\section*{Stationary law of synchronously updated probabilistic bits}

A probabilistic bit (p-bit) is a variable $m_i=\pm1$ whose random value is biased by a dimensionless input $I_i$. We consider $N$ such bits, collect their values in a column vector $m$, and take the inputs to be
\begin{equation}
I_i(m)=\sum_j J_{ij}m_j+h_i,\qquad J_{ij}=J_{ji},\qquad J_{ii}=0.
\label{eq:input}
\end{equation}
The couplings $J_{ij}$ and biases $h_i$ are real, finite and constant in time, and they include the inverse temperature. The associated Ising energy, in units of $k_{\mathrm B}T$, and its Boltzmann law are
\begin{equation}
E(m)=-\frac{m^{\mathsf T}Jm}{2}-h^{\mathsf T}m,\qquad
\rho(m)=\frac{e^{-E(m)}}{\sum_{m'}e^{-E(m')}}.
\label{eq:boltzmann}
\end{equation}
Sums over states run over all $2^N$ configurations. We use the Perron--Frobenius theorem in the following form: a finite Markov chain whose transition probabilities are all positive has a unique stationary law, and every initial distribution converges to it.

\subsection*{Problem 1. From a junction to an update rule}

Model the free layer of a magnetic tunnel junction as a two-state Markov process, with $m=\pm1$ labelling its two orientations. Let a spin-torque bias lower the barrier for the transition $-1\to+1$ by $Ik_{\mathrm B}T$ and raise the reverse barrier by the same amount, so that the Arrhenius rates into the states $\pm1$ are
\begin{equation}
w_\pm=\frac{e^{\pm I}}{2\tau},
\end{equation}
with a constant time $\tau$. The input is held fixed for a clock period $\Delta t$. Find the law of the state at the end of the period, and the limit in which it is independent of the initial state.

\paragraph{Solution.}
The probability $p$ of the state $+1$ obeys
\begin{equation}
\frac{dp}{dt}=w_+(1-p)-w_-p .
\end{equation}
The sum of the rates is $\cosh I/\tau$, and the fixed point is $w_+/(w_++w_-)=e^I/(2\cosh I)$. Hence
\begin{equation}
p(\Delta t)=(1-\lambda)\,\frac{e^{I}}{2\cosh I}+\lambda\,p(0),\qquad
\lambda=\exp\!\left(-\frac{\Delta t}{\tau}\cosh I\right).
\end{equation}
Since $\cosh I\ge1$, the weight of the initial state satisfies $\lambda\le e^{-\Delta t/\tau}$ for every input. In the limit $\Delta t/\tau\to\infty$ the new value $s=\pm1$ is drawn with probability
\begin{equation}
P(s\mid I)=\frac{e^{sI}}{2\cosh I}=\frac{1}{1+e^{-2sI}},
\label{eq:rule}
\end{equation}
and its mean is $\tanh I$. All the following problems take this limit as a premise, together with statistically independent noise in different junctions and different clock periods.

\subsection*{Problem 2. One bit at a time}

The bits are updated by Eq.~\eqref{eq:rule} in the order $1,2,\dots,N$, and the inputs are recomputed after each single update. Show that the stationary law of this sequential sweep is $\rho$.

\paragraph{Solution.}
Because $J$ is symmetric with zero diagonal, the terms of $E$ that contain $m_i$ add up to $-m_iI_i$, and $I_i$ does not depend on $m_i$. The conditional law of one bit under $\rho$, given all the others, is therefore
\begin{equation}
\rho\bigl(m_i=s\mid m_j,\ j\ne i\bigr)=\frac{e^{sI_i}}{e^{I_i}+e^{-I_i}}=P(s\mid I_i).
\end{equation}
An update of bit $i$ leaves the joint law of the other bits untouched and redraws $m_i$ from this conditional law. It thus maps $\rho$ to itself, and so does a succession of such updates. One sweep can lead from any state to any other with positive probability, because each bit can take either value when its turn comes. By the Perron--Frobenius theorem, $\rho$ is the unique stationary law.

The argument needs the bits that determine $I_i$ to stay fixed while $m_i$ is redrawn. It does not cover the simultaneous update of two coupled bits.

\subsection*{Problem 3. All bits on a common clock}

At each tick the state $m$ is read and latched. All inputs $I_i(m)$ are computed from the latched values and held for one period, after which the new state $m'$ is read. Find the transition probability, the stationary law, and the stationary joint law of two successive states.

\paragraph{Solution.}
Given $m$, the new bits are independent, so the transition probability is a product of factors \eqref{eq:rule}:
\begin{equation}
M(m\to m')=\prod_i\frac{e^{m_i'I_i(m)}}{2\cosh I_i(m)}
=\frac{\exp\bigl(m'^{\mathsf T}Jm+h^{\mathsf T}m'\bigr)}{\prod_i2\cosh I_i(m)}.
\label{eq:M}
\end{equation}
The exponent in the numerator contains $h^{\mathsf T}m'$ but lacks its partner $h^{\mathsf T}m$. Multiply numerator and denominator by $e^{h^{\mathsf T}m}$ and define
\begin{equation}
\Phi(m,m')=m'^{\mathsf T}Jm+h^{\mathsf T}(m+m'),\qquad
W(m)=e^{h^{\mathsf T}m}\prod_i2\cosh I_i(m).
\label{eq:PhiW}
\end{equation}
Then $M(m\to m')=e^{\Phi(m,m')}/W(m)$. The symmetry of $J$ gives $\Phi(m,m')=\Phi(m',m)$, and therefore
\begin{equation}
W(m)\,M(m\to m')=e^{\Phi(m,m')}=W(m')\,M(m'\to m).
\label{eq:balance}
\end{equation}
This is detailed balance with the weight $W$. Summing over $m$, and using $\sum_mM(m'\to m)=1$, we obtain $\sum_mW(m)M(m\to m')=W(m')$. All the probabilities \eqref{eq:M} are positive, so the unique stationary law is
\begin{equation}
\boxed{\;\pi(m)=\frac1Z\exp\Bigl(\sum_ih_im_i\Bigr)\prod_i2\cosh\Bigl(\sum_jJ_{ij}m_j+h_i\Bigr)\;}
\label{eq:main}
\end{equation}
with $Z=\sum_mW(m)$. Its premises are symmetric constant couplings, constant biases, inputs latched on a common clock, and independent draws from Eq.~\eqref{eq:rule}. The condition $J_{ii}=0$ was not used in this derivation.

The joint law of two successive states follows from Eq.~\eqref{eq:balance}:
\begin{equation}
Q(m,m')=\pi(m)\,M(m\to m')=\frac{e^{\Phi(m,m')}}{Z}.
\label{eq:pair}
\end{equation}
This is the Boltzmann law of two layers of $N$ spins each, with couplings $J$ between the layers and none within a layer. The law $\pi$ is the marginal of one layer, and each factor $2\cosh I_i$ results from summing over one spin of the other layer.

\subsection*{Problem 4. The synchronous law is not the Boltzmann law}

(a) Write $J=b\hat J$ and $h=b\hat h$ with a gain $b>0$; a hat denotes a quantity evaluated at unit gain. Compare $\pi$ and $\rho$ for small $b$.

(b) For two bits with $J_{12}=K$ and arbitrary biases, express $\pi$ through the marginals of $\rho$. Find the correlations at zero bias.

\paragraph{Solution.}
(a) Insert $\ln\cosh I=I^2/2+O(I^4)$ in the logarithm of Eq.~\eqref{eq:main}. Since $\sum_iI_i^2=(Jm+h)^{\mathsf T}(Jm+h)$,
\begin{equation}
\ln\pi(m)=\text{const}+\bigl(b\hat h+b^2\hat J\hat h\bigr)^{\mathsf T}m
+\frac{b^{2}m^{\mathsf T}\hat J^{2}m}{2}+O(b^4),
\label{eq:weak}
\end{equation}
whereas
\begin{equation}
\ln\rho(m)=\text{const}+b\,\hat h^{\mathsf T}m+\frac{b\,m^{\mathsf T}\hat Jm}{2} .
\end{equation}
The pair term of first order in $b$ is missing from $\ln\pi$. For any nonzero $\hat J$ with zero diagonal that term depends on $m$, so the two laws differ at sufficiently small positive gain. The leading pair coupling in $\pi$ is $(J^2)_{ij}=\sum_kJ_{ik}J_{kj}$, which links two bits through their common neighbours.

(b) For two bits the exponent in Eq.~\eqref{eq:pair} separates:
\begin{equation}
\Phi=\bigl(Km_1m_2'+h_1m_1+h_2m_2'\bigr)+\bigl(Km_1'm_2+h_1m_1'+h_2m_2\bigr).
\end{equation}
The two brackets are $-E(m_1,m_2')$ and $-E(m_1',m_2)$. The pairs $(m_1,m_2')$ and $(m_1',m_2)$ are thus independent, and each has the law $\rho$. The simultaneous values $m_1$ and $m_2$ belong to different pairs, so
\begin{equation}
\pi(m_1,m_2)=\rho_1(m_1)\,\rho_2(m_2),
\label{eq:product}
\end{equation}
where $\rho_1$ and $\rho_2$ are the one-bit marginals of $\rho$. At zero bias,
\begin{equation}
\langle m_1m_2\rangle_\rho=\tanh K,\qquad
\langle m_1m_2\rangle_\pi=0,\qquad
\langle m_1m_2'\rangle_Q=\tanh K .
\end{equation}
The common clock moves the Boltzmann correlation from equal times to a delay of one tick. At zero bias $\pi$ is uniform for every $K$, so for $K\ne0$ it is not the Boltzmann law of $E$ at any finite temperature.

\subsection*{Problem 5. Large gain}

As $b\to\infty$, the law $\rho$ concentrates on the minima of $\hat E$. Find the states on which $\pi$ concentrates, and a condition under which the network oscillates.

\paragraph{Solution.}
Use $2\cosh I=e^{|I|}\bigl(1+e^{-2|I|}\bigr)$ in Eq.~\eqref{eq:PhiW}:
\begin{equation}
W(m)=e^{bG(m)}\prod_i\Bigl(1+e^{-2b|\hat I_i(m)|}\Bigr),\qquad
G(m)=\hat h^{\mathsf T}m+\sum_i|\hat I_i(m)|.
\label{eq:G}
\end{equation}
The product lies between $1$ and $2^N$, so $\pi$ concentrates on the maxima of $G$. Moreover, $\hat\Phi(m,m')=\hat h^{\mathsf T}m+\sum_im_i'\hat I_i(m)$ is largest when each $m_i'$ has the sign of its input, which gives $G(m)=\max_{m'}\hat\Phi(m,m')$. The network therefore selects the best pair of successive states.

To relate this pair to the energy, expand the quadratic form of the difference $d=m-m'$. The result is
\begin{equation}
\Phi(m,m')=-E(m)-E(m')-\frac{d^{\mathsf T}Jd}{2} .
\label{eq:split}
\end{equation}
A state that repeats has $d=0$, and the largest value of $\hat\Phi$ among such pairs is $-2\hat E_{\min}$. A pair with $d^{\mathsf T}\hat Jd<0$ gains from the last term, and this gain can outweigh higher energies. If
\begin{equation}
\max_mG(m)>-2\hat E_{\min},
\label{eq:criterion}
\end{equation}
every maximizing pair has $m'\ne m$, and by Eq.~\eqref{eq:pair} the stationary probability that a state repeats tends to zero. If in addition the maximizing pair is unique up to order, $Q$ tends to $1/2$ on each of its two orderings. The network then alternates between the two states with period $2\Delta t$. This is compatible with detailed balance, because the forward and backward steps are equally frequent.

\subsection*{Problem 6. A three-junction AND gate}

Three junctions carry the bits $m=(A,B,C)^{\mathsf T}$, with $+1$ standing for logical one and $-1$ for logical zero. A state is valid if $C$ equals $A$ AND $B$. Take the model gate
\begin{equation}
\hat J=\begin{pmatrix}0&-1&2\\-1&0&2\\2&2&0\end{pmatrix},\qquad
\hat h=\begin{pmatrix}1\\1\\-2\end{pmatrix},
\label{eq:gate}
\end{equation}
with all three bits free. Find the stationary probability $R$ of a valid state as a function of the gain, for sequential updating and for a common clock.

\paragraph{Solution.}
The energy and the inputs at unit gain are
\begin{equation}
-\hat E=-AB+A+B+2(A+B-1)C,
\end{equation}
\begin{equation}
\hat I_A=-B+2{C}+1,\qquad \hat I_B=-A+2{C}+1,\qquad \hat I_C=2(A+B-1).
\label{eq:gateinputs}
\end{equation}
Put $x=e^{-4b}$, so that $0<x<1$. Equation~\eqref{eq:G} gives the following weights. The column $n$ counts the states related by the exchange of $A$ and $B$, which have equal weights.

\begin{center}
\begin{tabular}{ccccccl}
\hline
$(A,B,C)$ & $n$ & valid & $\hat E$ & $(\hat I_A,\hat I_B,\hat I_C)$ & $G$ & $e^{-10b}\,W$\\
\hline
$(-,-,-)$ & 1 & yes & $-3$ & $(0,0,-6)$ & 6 & $4x(1+x^3)$\\
$(-,+,-)$ & 2 & yes & $-3$ & $(-2,0,-2)$ & 6 & $2x(1+x)^2$\\
$(+,+,+)$ & 1 & yes & $-3$ & $(2,2,2)$ & 6 & $x(1+x)^3$\\
$(-,+,+)$ & 2 & no & $1$ & $(2,4,-2)$ & 6 & $x(1+x)^2(1+x^2)$\\
$(+,+,-)$ & 1 & no & $1$ & $(-2,-2,2)$ & 10 & $(1+x)^3$\\
$(-,-,+)$ & 1 & no & $9$ & $(4,4,-6)$ & 10 & $(1+x^2)^2(1+x^3)$\\
\hline
\end{tabular}
\end{center}

The four valid states are the degenerate ground states. Three invalid states lie $4b$ above them and one lies $12\,b$ above them, so sequential updating gives
\begin{equation}
R_{\mathrm{seq}}=\frac{4}{4+3x+x^3}.
\label{eq:Rseq}
\end{equation}
This rises monotonically from $1/2$ to $1$ as the gain increases.

For the common clock, the valid entries of the last column, counted with their multiplicities, add up to $(1+x)\,x\,(9+2x+5x^2)$. All eight entries add up to $(1+x)D(x)$, where
\begin{equation}
D(x)=2+12x+8x^2+5x^3+5x^4-x^5+x^6 .
\end{equation}
Hence
\begin{equation}
R_{\mathrm{syn}}=\frac{x\,(9+2x+5x^2)}{D(x)},\qquad
R_{\mathrm{syn}}\sim\frac92\,e^{-4b}\quad(b\to\infty).
\label{eq:Rsyn}
\end{equation}
The probability of a valid state tends to zero at large gain. The weight goes to the two invalid states with $G=10$, whose combined probability is
\begin{equation}
P_{\mathrm{cyc}}=\frac{(1+x)^3+(1+x^2)^2(1+x^3)}{(1+x)\,D(x)}\longrightarrow1 .
\label{eq:Pcyc}
\end{equation}
One of them, $(-,-,+)$, is the state of highest Ising energy. Equations~\eqref{eq:Rseq}, \eqref{eq:Rsyn} and \eqref{eq:Pcyc} give these values for the model gate:

\begin{center}
\begin{tabular}{cccc}
\hline
$b$ & $R_{\mathrm{seq}}$ & $R_{\mathrm{syn}}$ & $P_{\mathrm{cyc}}$\\
\hline
0.25 & 0.7762 & 0.4890 & 0.3651\\
0.5 & 0.9073 & 0.3348 & 0.5825\\
1 & 0.9864 & 0.0745 & 0.9087\\
2 & 0.9997 & 0.0015 & 0.9982\\
\hline
\end{tabular}
\end{center}

Numerical maximization of Eq.~\eqref{eq:Rsyn} over $0<x<1$ gives a largest value of 0.524, reached at a gain of 0.103. Three unbiased, uncoupled bits give $1/2$, so the best choice of gain improves on random guessing by 0.024.

Can any choice of gain make the gate reliable on a common clock? The plot of $R_{\mathrm{seq}}$, $R_{\mathrm{syn}}$ and $P_{\mathrm{cyc}}$ against $b$, for the model gate with all three bits free, shows that none can. Both schedules start from $1/2$, but while $R_{\mathrm{seq}}$ rises towards $1$, $R_{\mathrm{syn}}$ passes through its shallow maximum at $b=0.103$ and then falls towards zero as the invalid states $(+,+,-)$ and $(-,-,+)$ take over the weight.

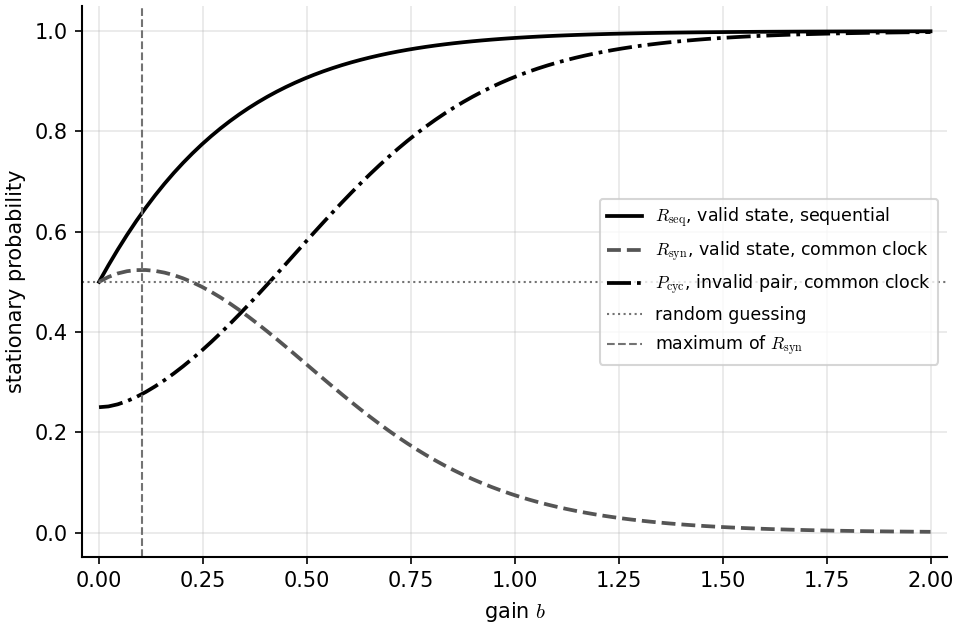

\subsection*{Problem 7. Oscillation and clamped operation of the gate}

Run the gate \eqref{eq:gate} on a common clock at a gain of 1, with a period $\Delta t$ of 20 ns and an assumed junction time $\tau$ of 1 ns.

(a) Describe the motion between the two dominant states, and find the mean number of uninterrupted round trips.

(b) Find the probability of an invalid state when $A$ and $B$ are clamped, and when the output is clamped to $C=-1$. Compare with sequential updating.

\paragraph{Solution.}
The memory factor of Problem 1 is at most 2.1 × 10⁻⁹ for these parameters; as before, we use the limit $\lambda=0$.

(a) In the state $(-,-,+)$ the inputs have the signs $(+,+,-)$, and in the state $(+,+,-)$ they have the signs $(-,-,+)$. The bits $A$ and $B$ move to agree with the old output while $C$ moves to agree with the old $A$ and $B$, so each state drives the gate into the other. For this pair $d=(-2,-2,2)^{\mathsf T}$ and $d^{\mathsf T}\hat Jd=-40$. Equation~\eqref{eq:split} gives $\hat\Phi=-9-1+20=10$, compared with $-2\hat E_{\min}=6$, so the criterion \eqref{eq:criterion} is met.

By Eq.~\eqref{eq:rule}, a bit follows the sign of its input with probability $1/(1+e^{-2|I|})$. A round trip requires six such events, and its probability is
\begin{equation}
q=\frac{1}{(1+x^2)^2(1+x^3)(1+x)^3}.
\end{equation}
Starting from either state, the gate completes $k$ round trips before its first deviation with probability $(1-q)q^k$. The mean is
\begin{equation}
\langle k\rangle=\frac{q}{1-q}\sim\frac13\,e^{4b}\qquad(b\to\infty).
\end{equation}
At the given gain the model gate oscillates with a period of 40 ns and completes on average 17.6 round trips, lasting 706 ns in all, before it deviates.

(b) Clamped bits add constant terms to the biases of the free bits, so Eq.~\eqref{eq:main} applies to the free bits with these shifted biases. With $A$ and $B$ clamped, $C$ is the sole free bit and the two schedules coincide. By Eq.~\eqref{eq:gateinputs}, the sign of $\hat I_C$ is the correct output. The error probability is $x^3/(1+x^3)$ for $A=B=-1$ and $x/(1+x)$ for the other three input pairs; the latter equals 0.0180 at the given gain.

With $C=-1$ clamped, the free bits $A$ and $B$ have the coupling $K=-b$ and the biases $-b$. The three valid states have equal Boltzmann weights, and the invalid state $A=B=+1$ has the relative weight $x$. The Boltzmann marginal probability of $A=+1$, and likewise of $B=+1$, is thus $(1+x)/(3+x)$. On the common clock the two bits are independent by Eq.~\eqref{eq:product}, so the error probabilities are
\begin{equation}
\varepsilon_{\mathrm{seq}}=\frac{x}{3+x},\qquad
\varepsilon_{\mathrm{syn}}=\left(\frac{1+x}{3+x}\right)^{2}.
\end{equation}
At the given gain they are 0.00607 and 0.114, respectively. As $b\to\infty$ the sequential error tends to zero, while the error of the gate on a common clock decreases to the limit $1/9$.